# The Galitskii ladder equation in terms of the vacuum scattering amplitude

## Premises and statement

Fermions of mass $m$ fill two internal states equally, in three dimensions and at zero temperature. A particle of wave vector $\mathbf p$ has the energy $\varepsilon_{\mathbf p}=\hbar^2p^2/2m$ and the occupation $n_{\mathbf p}=\theta(k_F-p)$, so the total density is $\rho=k_F^3/3\pi^2$. The chemical potential is that of the free gas, $\mu=E_F=\hbar^2k_F^2/2m$.

A pair has the wave vectors $\mathbf p_\pm=\mathbf P/2\pm\mathbf q$ and the total energy $E$, measured from the zero of $\varepsilon_{\mathbf p}$. We abbreviate $\varepsilon_\pm=\varepsilon_{\mathbf p_\pm}$ and $n_\pm=n_{\mathbf p_\pm}$. Particles in different internal states interact through a contact potential that conserves $\mathbf P$. Its matrix element, for unit volume, is a constant $g$ when the initial and final values of $q$ both lie below a cutoff $\Lambda$, and zero otherwise.

The vertex $\Gamma_\Lambda(P,E)$ is the sum of the ladder diagrams built from free propagators, normalised to equal $g$ in first order. The scattering length $a\neq0$ is defined by the zero-energy limit $f\to-a$ of the vacuum scattering amplitude $f$. The limit of $\Gamma_\Lambda$ for $\Lambda\to\infty$ at fixed $a$ is written $\Gamma$.

**Ladder equation.** For non-real $E$,

$$
\frac1{\Gamma(P,E)}=\frac{m}{4\pi\hbar^2a}-\int\!\frac{d^3q}{(2\pi)^3}\left[\frac{1-n_+-n_-}{E-\varepsilon_+-\varepsilon_-}+\frac{m}{\hbar^2q^2}\right],\tag{1}
$$

and the integral is ultraviolet finite.

**Poles.** For $a<0$ and $P=0$, to leading order as $k_F|a|\to0$, the vertex has poles at

$$
E-2\mu=\pm i\Delta,\qquad \Delta=\frac{8}{e^2}\,E_F\exp\!\left(-\frac{\pi}{2k_F|a|}\right),\tag{2}
$$

where $e$ is the base of the natural logarithm.

Problems 1 to 3 prove (1), Problems 4 and 5 prove (2), and Problem 6 applies (2) to a model of $^{171}$Yb.

## Problem 1. The ladder sum

Show that

$$
\frac1{\Gamma_\Lambda}=\frac1g-\Pi_\Lambda,\qquad 
\Pi_\Lambda=\int_{q<\Lambda}\!\frac{d^3q}{(2\pi)^3}\,\frac{1-n_+-n_-}{E-\varepsilon_+-\varepsilon_-}.\tag{3}
$$

**Solution.** The free time-ordered propagator, with $\omega$ an energy, is

$$
G(\mathbf p,\omega)=\frac{1-n_{\mathbf p}}{\omega-\varepsilon_{\mathbf p}+i0}+\frac{n_{\mathbf p}}{\omega-\varepsilon_{\mathbf p}-i0}.
$$

The two lines between successive interactions contribute the integral over $\mathbf q$ of

$$
K=i\int\frac{d\omega}{2\pi}\,G(\mathbf p_+,\omega)\,G(\mathbf p_-,E-\omega).
$$

If one state is empty and the other occupied, both poles lie on the same side of the real $\omega$ axis, and closing the contour on the other side gives zero. If both are empty, we close below, around $\omega=\varepsilon_+-i0$, and the residue is multiplied by $i(-2\pi i)/2\pi=1$. If both are occupied, we close above, and the factor is $-1$. Hence

$$
K=\frac{(1-n_+)(1-n_-)}{E-\varepsilon_+-\varepsilon_-+i0}-\frac{n_+n_-}{E-\varepsilon_+-\varepsilon_--i0}.
$$

Dropping the infinitesimals defines a function that is analytic for non-real $E$, and the numerators then combine to $1-n_+-n_-$. The first term is singular at energies above $2\mu$ and the second at energies below it. The time-ordered value is therefore the limit from the upper half-plane for $E>2\mu$ and from the lower half-plane for $E<2\mu$.

Because $g$ is constant, the loops of a ladder factorise. The sum obeys $\Gamma_\Lambda=g+g\,\Pi_\Lambda\Gamma_\Lambda$, and division by $g\Gamma_\Lambda$ gives (3).

## Problem 2. Two particles in vacuum

Define the relative wave number $k$ by $k^2=mE/\hbar^2-P^2/4$ with $\operatorname{Im}k>0$; real positive $k$ is reached as a limit. Show that

$$
\frac1g=\frac{m}{4\pi\hbar^2a}-\int_{q<\Lambda}\!\frac{d^3q}{(2\pi)^3}\,\frac{m}{\hbar^2q^2},\tag{4}
$$

and that for $\Lambda\to\infty$ the vacuum amplitude is

$$
f(k)=-\frac1{1/a+ik}.\tag{5}
$$

**Solution.** Since $\varepsilon_++\varepsilon_-=\hbar^2P^2/4m+\hbar^2q^2/m$, the energy denominator is $(\hbar^2/m)(k^2-q^2)$. With all occupations set to zero, the ladder equation is the Lippmann–Schwinger equation for the two-body $T$ matrix, and (3) becomes

$$
\frac1T=\frac1g-\frac{m}{\hbar^2}\int_{q<\Lambda}\!\frac{d^3q}{(2\pi)^3}\,\frac1{k^2-q^2}.
$$

For the reduced mass $m/2$, scattering theory gives $f=-mT/4\pi\hbar^2$. At $k\to0$ this means $T=4\pi\hbar^2a/m$, which is (4). The integral in (4) equals $m\Lambda/2\pi^2\hbar^2$, so holding $a$ fixed makes $g$ depend on $\Lambda$.

We insert (4) into $1/T$, integrate over directions and let $\Lambda\to\infty$:

$$
\frac1T=\frac{m}{4\pi\hbar^2a}-\frac{m}{2\pi^2\hbar^2}\int_0^\infty\!\frac{k^2\,dq}{k^2-q^2}.
$$

The formula $\int_0^\infty dq/(q^2+\kappa^2)=\pi/2\kappa$ holds for $\operatorname{Re}\kappa>0$, and with $\kappa=-ik$ it gives

$$
\int_0^\infty\!\frac{k^2\,dq}{k^2-q^2}=-\frac{i\pi k}{2}.\tag{6}
$$

Thus $1/T=(m/4\pi\hbar^2)(1/a+ik)$, which is (5). The denominator of (5) vanishes at $k=i/a$, so for $a<0$ the vacuum amplitude has no pole with $\operatorname{Im}k>0$.

## Problem 3. Eliminating the potential

Prove (1), find how the cutoff drops out, and show that (1) is equivalent to

$$
\frac1{\Gamma(P,E)}=-\frac{m}{4\pi\hbar^2f(k)}+\int\!\frac{d^3q}{(2\pi)^3}\,\frac{n_++n_-}{E-\varepsilon_+-\varepsilon_-}.\tag{7}
$$

**Solution.** The integrals in (3) and (4) run over the same ball. Substituting (4) into (3) therefore gives the right side of (1), restricted to $q<\Lambda$. At small $q$ the measure $q^2dq$ compensates the factor $1/q^2$, and for non-real $E$ the energy denominator has no zero.

For $q>k_F+P/2$ both occupations vanish, and the bracket in (1) is

$$
\frac{m}{\hbar^2}\left[\frac1{k^2-q^2}+\frac1{q^2}\right]=\frac{m}{\hbar^2}\,\frac{k^2}{q^2(k^2-q^2)}.
$$

It falls as $q^{-4}$, so the three-dimensional integral converges and (1) follows. For $\Lambda>k_F+P/2$ and $\Lambda\gg|k|$, the part beyond the cutoff is

$$
\frac1{\Gamma_\Lambda}-\frac1\Gamma=\frac{m}{2\pi^2\hbar^2}\int_\Lambda^\infty\!\frac{k^2\,dq}{k^2-q^2}
=-\frac{mk^2}{2\pi^2\hbar^2\Lambda}\left[1+O\!\left(\frac{k^2}{\Lambda^2}\right)\right].
$$

The terms of (1) that contain no occupation are those of Problem 2, and they add up to $1/T=-m/4\pi\hbar^2f$. The remaining terms form the integral in (7). In (7) the potential enters through the vacuum amplitude, and the medium enters through an integral over the bounded region $q<k_F+P/2$.

## Problem 4. The vertex at zero total momentum

Put $P=0$, $z=E/2E_F$ and $s=k/k_F$, so that $s^2=z$ and $\operatorname{Im}s>0$. Show that

$$
\frac1{\Gamma(0,E)}=\frac{mk_F}{2\pi^2\hbar^2}\left[\frac{\pi}{2k_Fa}-J(z)\right],\qquad
J(z)=2-s\ln\!\left(i\,\frac{s+1}{s-1}\right),\tag{8}
$$

with the principal branch of the logarithm.

**Solution.** With $x=q/k_F$, the numerator in (1) is $1-2n_{\mathbf q}=\operatorname{sgn}(x-1)$ and the denominator is $(\hbar^2k_F^2/m)(z-x^2)$. Equation (1) takes the form (8) with

$$
J(z)=\int_0^\infty\!dx\left[1+\frac{x^2\operatorname{sgn}(x-1)}{z-x^2}\right]
=\int_0^\infty\!\frac{z\,dx}{z-x^2}-2\int_0^1\!\frac{x^2\,dx}{z-x^2}.
$$

By (6), the first integral on the right is $-i\pi s/2$. Partial fractions give the second:

$$
\int_0^1\!\frac{x^2\,dx}{z-x^2}=-1+\frac s2\int_0^1\!dx\left[\frac1{s+x}+\frac1{s-x}\right]=-1+\frac s2\ln\frac{s+1}{s-1}.
$$

Therefore

$$
J=2-s\left[\ln\frac{s+1}{s-1}+\frac{i\pi}2\right].
$$

For $\operatorname{Im}s>0$ the phase of $(s+1)/(s-1)$ lies between $-\pi$ and $0$. The term $i\pi/2$ can thus be absorbed as a factor $i$ without leaving the principal branch, which proves (8). The integral form also shows that $J(z^*)=J(z)^*$, so non-real poles of $\Gamma$ come in conjugate pairs.

## Problem 5. The poles for weak attraction

Let $a<0$ and $L=\pi/(2k_F|a|)$. Show that for $L\to\infty$ the vertex $\Gamma(0,E)$ has poles at

$$
E-2\mu=\pm i\Delta-\frac{(L+3)\Delta^2}{4E_F}+O\!\left(\frac{L^2\Delta^3}{E_F^2}\right),\tag{9}
$$

with $\Delta$ as in (2).

**Solution.** By (8), a pole requires $J=-L$, that is,

$$
\ln\!\left(i\,\frac{s+1}{s-1}\right)=\frac{L+2}{s}.
$$

Put $w=z-1=(E-2\mu)/2E_F$ and take $\operatorname{Im}w>0$. Then $s=\sqrt{1+w}$ with the principal root, and $s-1=w/(s+1)$. Exponentiating the condition gives

$$
w=\Phi(w),\qquad \Phi(w)=i(1+s)^2\exp\!\left(-\frac{L+2}{s}\right).
$$

At $w=0$ we have $\Phi=iy$, where $y=4e^{-L-2}=\Delta/2E_F$. Since $s=1+w/2+O(w^2)$, the prefactor contributes $w/2$ to the relative change of $\Phi$, and the exponential contributes $(L+2)w/2$:

$$
\Phi(w)=iy\left[1+\frac{L+3}{2}\,w+O(L^2w^2)\right].
$$

The disc $|w-iy|\le y/2$ lies in the upper half-plane. On it, $\Phi-iy$ is of order $Ly^2$ and $\Phi'$ is of order $Ly$. Because $Ly\to0$, for large $L$ the function $\Phi$ maps the disc into itself and is a contraction. By the Banach fixed-point theorem the disc contains one solution. There the imaginary part of $(L+2)/s$ is of order $Ly$, so the solution also satisfies the logarithmic condition on the principal branch.

One iteration from $w=iy$ gives

$$
w=iy-\frac{L+3}{2}\,y^2+O(L^2y^3).
$$

Multiplying by $2E_F$ and adding the conjugate pole yields (9). The ratio of the real shift to $\Delta$ has the magnitude

$$
r=\frac{(L+3)\Delta}{4E_F},
$$

which tends to zero as $L\to\infty$. This proves (2).

A pole contributes the time dependence $e^{-iEt/\hbar}$ to the pair amplitude. The upper pole thus describes growth as $e^{\Delta t/\hbar}$, the Cooper instability, with the growth time $\tau=\hbar/\Delta$. The ratio $\Delta/E_F$ vanishes faster than any power of $k_F|a|$, so it is non-analytic at zero coupling and no power series in $k_Fa$ represents it.

## Problem 6. A model of ytterbium-171

Model a $^{171}$Yb gas as the two-state gas above, with the given mass $m$ = 171 amu. Assume a scattering length $a$ = −3 $a_0$, where $a_0$ is the Bohr radius, and a total density $\rho$ = 1 × 10¹⁴ cm⁻³. Call the pole scale observable if $\tau$ does not exceed an assumed observation time $t_{\rm obs}$ = 1 s. Show that the pole scale of this model is unobservably small, and find the density at which $\tau=t_{\rm obs}$.

**Solution.** The density fixes $k_F=(3\pi^2\rho)^{1/3}$, and the logarithm of (2) is

$$
\log_{10}\frac{\Delta}{E_F}=\log_{10}\frac{8}{e^2}-\frac{L}{\ln10}.
$$

The model has the following values.

| Quantity | Value |
|---|---|
| $k_F$ | 1.44 × 10⁷ m⁻¹ |
| $E_F/k_B$ | 2.92 × 10⁻⁷ K |
| $k_F\lvert a\rvert$ | 0.00228 |
| $L$ | 689 |
| $\log_{10}(\Delta/E_F)$ | -299.2 |
| $\log_{10}[\Delta/(k_B\cdot1\,\mathrm K)]$ | -305.8 |
| $\log_{10}(\tau/1\,\mathrm s)$ | 294.6 |
| $\log_{10}r$ | -297.0 |

Both $k_F|a|$ and $r$ are small, as (2) requires. The growth time exceeds $t_{\rm obs}$ by 295 orders of magnitude, so the pole scale is unobservably small.

To find the threshold density, we substitute $k_F=\pi/(2L|a|)$ into (2):

$$
\Delta=\frac{\pi^2\hbar^2}{e^2ma^2}\,\frac{e^{-L}}{L^2}.\tag{10}
$$

The condition $\Delta=\hbar/t_{\rm obs}$ reads $L^2e^L=\pi^2\hbar t_{\rm obs}/(e^2ma^2)$. Taking the square root and dividing by 2 gives the solution

$$
L_*=2\,W\!\left(\frac{\pi}{2e|a|}\sqrt{\frac{\hbar t_{\rm obs}}{m}}\right),
$$

where $W$ is the principal branch of the Lambert function, defined by $W(u)\,e^{W(u)}=u$.

The model gives $L_*$ = 17.9, which corresponds to $k_F|a|$ = 0.0876. At this coupling $r$ = 9.3 × 10⁻⁸, so the real shift in (9) is still small. The threshold density is

$$
\rho_*=\frac1{3\pi^2}\left(\frac{\pi}{2L_*|a|}\right)^3,
$$

which equals 5.7 × 10¹⁸ cm⁻³, or 5.7 × 10⁴ times the assumed density. By (10), $\Delta$ decreases as $L$ grows, and $L$ grows as the density falls. The pole scale of the model is therefore unobservably small at every density below $\rho_*$.

How sharp is this threshold? The plot shows the growth time $\tau=\hbar/\Delta$ from (2) against the density, at fixed $m$ = 171 amu and $a$ = −3 $a_0$. The curve crosses $t_{\rm obs}$ = 1 s at $\rho_*$ = 5.7 × 10¹⁸ cm⁻³ and rises ever more steeply as the density falls, so even a much longer observation time would lower the threshold only modestly.

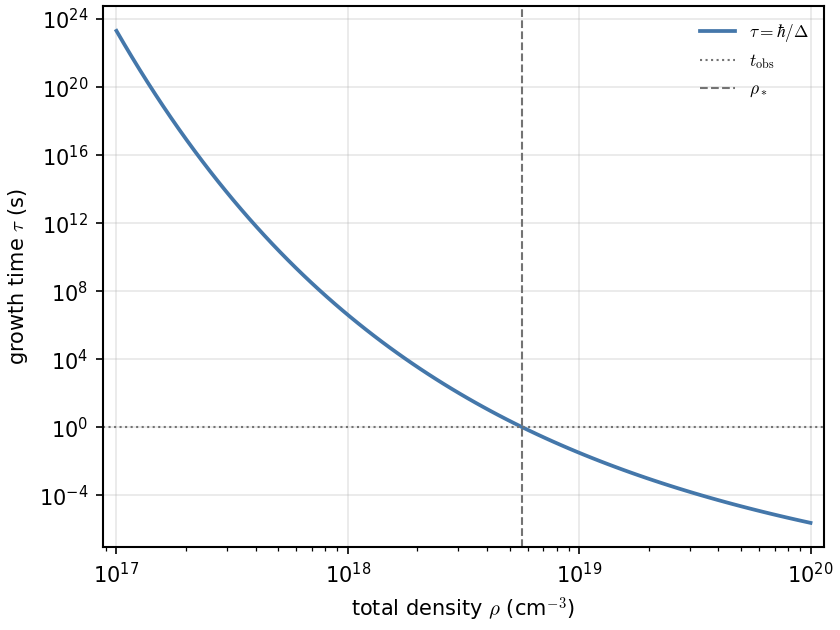

